# Reaction potential of a point charge inside a dielectric sphere

## Premises and conventions

I work in SI units with relative permittivities. A sphere of radius $a$, centred on the origin, has permittivity $\varepsilon_i$, and the medium filling all space outside it has permittivity $\varepsilon_o$. Both media are linear, isotropic and uniform, the fields are static, and $\varepsilon_i$ and $\varepsilon_o$ are positive constants.

A free point charge $q$ is held at $\mathbf r_0$ with $0\le r_0<a$. There is no other free charge, either in the media or on the interface. I write $\theta$ for the angle between $\mathbf r$ and $\mathbf r_0$, set the potential to zero at infinity, and read $(r_0)^0$ as 1 when $r_0=0$.

Inside the sphere I split the potential into

$$\phi=\phi_C+\phi_R,\qquad \phi_C=\frac{k}{|\mathbf r-\mathbf r_0|},\qquad k=\frac{q}{4\pi\varepsilon_0\varepsilon_i}.$$

Here $\phi_C$ is the potential that $q$ would have in an unbounded medium $\varepsilon_i$. The remainder $\phi_R$ is the reaction potential, and it is what I want.

## Step 1: expansions

Inside, $\nabla^2\phi=-q\,\delta(\mathbf r-\mathbf r_0)/(\varepsilon_0\varepsilon_i)$. Since $\phi_C$ satisfies this equation by itself, $\nabla^2\phi_R=0$ throughout the sphere, including at $\mathbf r_0$. The problem is symmetric about the direction of $\mathbf r_0$, so regularity at the origin and decay at infinity give

$$\phi_R=\sum_{l=0}^\infty A_l r^lP_l(\cos\theta)\quad(r<a),\qquad \phi=\sum_{l=0}^\infty \frac{B_l}{r^{l+1}}P_l(\cos\theta)\quad(r>a).$$

To match at $r=a$ I need $\phi_C$ for $r>r_0$. The generating function of the Legendre polynomials gives

$$\phi_C=\frac{k}{\sqrt{r^2-2rr_0\cos\theta+r_0^2}}=k\sum_{l=0}^\infty\frac{r_0^l}{r^{l+1}}P_l(\cos\theta).$$

## Step 2: interface conditions

The potential is continuous at $r=a$. With no free charge on the interface, the normal component of $\mathbf D$ is continuous too, so $\varepsilon\,\partial\phi/\partial r$ has the same value on both sides. The $P_l$ are orthogonal, so each condition holds for every $l$ separately:

$$k\frac{r_0^l}{a^{l+1}}+A_la^l=\frac{B_l}{a^{l+1}},$$

$$\varepsilon_i\left[-(l+1)k\frac{r_0^l}{a^{l+2}}+lA_la^{l-1}\right]=-\varepsilon_o(l+1)\frac{B_l}{a^{l+2}}.$$

The first condition gives $B_l=kr_0^l+A_la^{2l+1}$. I multiply the second by $a^{l+2}$ and insert this:

$$-\varepsilon_i(l+1)kr_0^l+\varepsilon_i lA_la^{2l+1}=-\varepsilon_o(l+1)\left(kr_0^l+A_la^{2l+1}\right).$$

Collecting the terms in $A_l$,

$$A_la^{2l+1}\left[l\varepsilon_i+(l+1)\varepsilon_o\right]=(l+1)(\varepsilon_i-\varepsilon_o)kr_0^l.$$

The bracket is positive, so I can divide by it:

$$A_l=\frac{k\,c_l\,r_0^l}{a^{2l+1}},\qquad c_l=\frac{(l+1)(\varepsilon_i-\varepsilon_o)}{l\varepsilon_i+(l+1)\varepsilon_o},\qquad B_l=\frac{(2l+1)\varepsilon_i}{l\varepsilon_i+(l+1)\varepsilon_o}\,kr_0^l.$$

## Step 3: the result

Inserting $A_l$ into the expansion, I get for $r\le a$

$$\boxed{\phi_R(\mathbf r)=\frac{q}{4\pi\varepsilon_0\varepsilon_i a}\sum_{l=0}^\infty\frac{(l+1)(\varepsilon_i-\varepsilon_o)}{l\varepsilon_i+(l+1)\varepsilon_o}\left(\frac{rr_0}{a^2}\right)^lP_l(\cos\theta)}$$

The $c_l$ are bounded and $|P_l|\le1$. At $r=a$ the terms of the series and of its radial derivative are therefore bounded by a constant times $(l+1)(r_0/a)^l$. The same kind of bound holds for the other two series, so all of them converge uniformly there and the term-by-term matching is justified. The potential built this way meets every condition of the problem, and the uniqueness theorem of electrostatics makes it the solution.

I check the sign in the limit $\varepsilon_o\to\infty$, where $c_l\to-1$. With $\mathbf r'=(a^2/r_0^2)\,\mathbf r_0$ for $r_0>0$, the generating function then sums the series to

$$\phi_R=-\frac{k\,a/r_0}{|\mathbf r-\mathbf r'|},$$

which is the image potential for a charge inside a grounded conducting shell.

## Step 4: the term $l=0$

With $c_0=(\varepsilon_i-\varepsilon_o)/\varepsilon_o$ the first term is

$$\phi_0=\frac{q}{4\pi\varepsilon_0a}\left(\frac1{\varepsilon_o}-\frac1{\varepsilon_i}\right).$$

It depends neither on $\mathbf r$ nor on $\mathbf r_0$. Gauss's law gives it independently. The total charge, free plus bound, is $q/\varepsilon_i$ within a surface just inside the interface and $q/\varepsilon_o$ within one just outside. The interface therefore carries the bound charge $q(1/\varepsilon_o-1/\varepsilon_i)$. All of it lies at distance $a$ from the centre, so its potential there is $\phi_0$.

For the energy, I build up the charge at fixed $\mathbf r_0$. Because $\phi_R$ is proportional to the charge already present, the work done against it is

$$W=\tfrac12\,q\,\phi_R(\mathbf r_0).$$

This is the energy relative to the same charge in an unbounded medium $\varepsilon_i$, since the work against $\phi_C$ is common to both cases. The part from $l=0$ is the Born term

$$W_0=\frac{q^2}{8\pi\varepsilon_0a}\left(\frac1{\varepsilon_o}-\frac1{\varepsilon_i}\right).$$

## Step 5: the term $l=1$

Since $rr_0\cos\theta=\mathbf r\cdot\mathbf r_0$, the second term is linear in $\mathbf r$. With $\mathbf p=q\mathbf r_0$ its field is uniform:

$$\mathbf E_1=-\nabla\phi_1=\frac{2(\varepsilon_o-\varepsilon_i)}{\varepsilon_i+2\varepsilon_o}\,\frac{\mathbf p}{4\pi\varepsilon_0\varepsilon_ia^3}.$$

To identify it, I add a charge $-q$ at the centre. Its reaction potential is $-\phi_0$, which cancels the term $l=0$. Now I let $r_0\to0$ at fixed $\mathbf p$. The terms with $l\ge2$ scale as $qr_0^l=pr_0^{l-1}$ and vanish. So $\mathbf E_1$ is the reaction field of a point dipole $\mathbf p$ at the centre.

## Step 6: energy at any position

At $\mathbf r=\mathbf r_0$ every $P_l(1)=1$. With $t=r_0^2/a^2$,

$$W=\frac{q^2}{8\pi\varepsilon_0\varepsilon_ia}\sum_{l=0}^\infty c_l\,t^l.$$

To sum the series I set $\Delta=(\varepsilon_i-\varepsilon_o)/(\varepsilon_i+\varepsilon_o)$ and $\nu=1+\varepsilon_i/\varepsilon_o$. Dividing numerator and denominator of $c_l$ by $\varepsilon_o$ gives

$$c_l=\Delta\,\frac{\nu(l+1)}{\nu l+1}=\Delta\left[1+\frac{\nu-1}{\nu l+1}\right],\qquad \frac1{\nu l+1}=\int_0^1v^{\nu l}\,dv.$$

For $t<1$ the geometric series under the integral converges uniformly, so I may sum before integrating:

$$W=\frac{q^2\Delta}{8\pi\varepsilon_0\varepsilon_ia}\left[\frac1{1-t}+(\nu-1)\int_0^1\frac{dv}{1-t\,v^{\nu}}\right].$$

All $c_l$ have the sign of $\varepsilon_i-\varepsilon_o$. For $\varepsilon_i>\varepsilon_o$ the energy thus rises with $r_0$, and the force $-dW/dr_0$ drives the charge towards the centre.

## Illustration: an ionised donor in a nanocrystal within a gate oxide

I take a model semiconductor nanocrystal embedded in a model gate oxide that fills the space around it. A singly ionised donor is the fixed point charge $q=e$, and there are no mobile carriers. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| $\varepsilon_i$, nanocrystal | 12 |
| $\varepsilon_o$, oxide | 4 |
| $a$ | 3 nm |
| $r_0$ | 1.5 nm |

The Born term is $W_0$ = 40.0 meV, which is the whole reaction energy of a donor at the centre. For the displaced donor the integral formula gives $W$ = 45.1 meV, so moving the donor from the centre to $r_0$ costs 5.09 meV.

The dipole reaction field has magnitude 5.33 mV/nm and points against $\mathbf p$, because $\varepsilon_o<\varepsilon_i$. Its contribution $W_1=-\tfrac12\,\mathbf p\cdot\mathbf E_1$ is 4.00 meV, or 78.6 % of the displacement energy. The terms with $l\ge2$ supply the remaining 1.09 meV.

Step 6 gives the energy $W$ at any position, plotted here against $r_0$ with $\varepsilon_i$ = 12, $\varepsilon_o$ = 4 and $a$ = 3 nm held fixed, together with the Born term $W_0$ and the sum $W_0+W_1$. Near the centre the sum follows $W$ closely, while towards the interface $W$ climbs increasingly above it because the terms with $l\ge2$ gain weight.

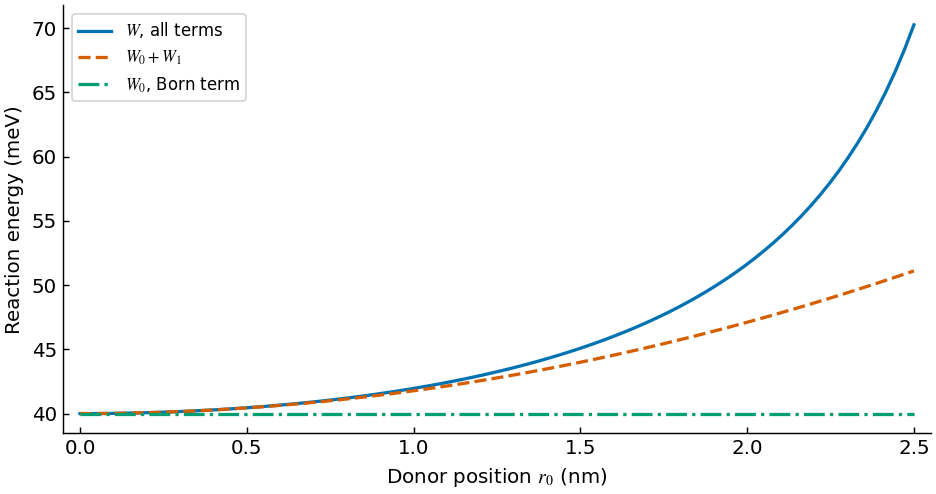

In this model the oxide therefore raises the donor's energy above its value in unbounded nanocrystal material, and the donor has its lowest reaction energy at the centre.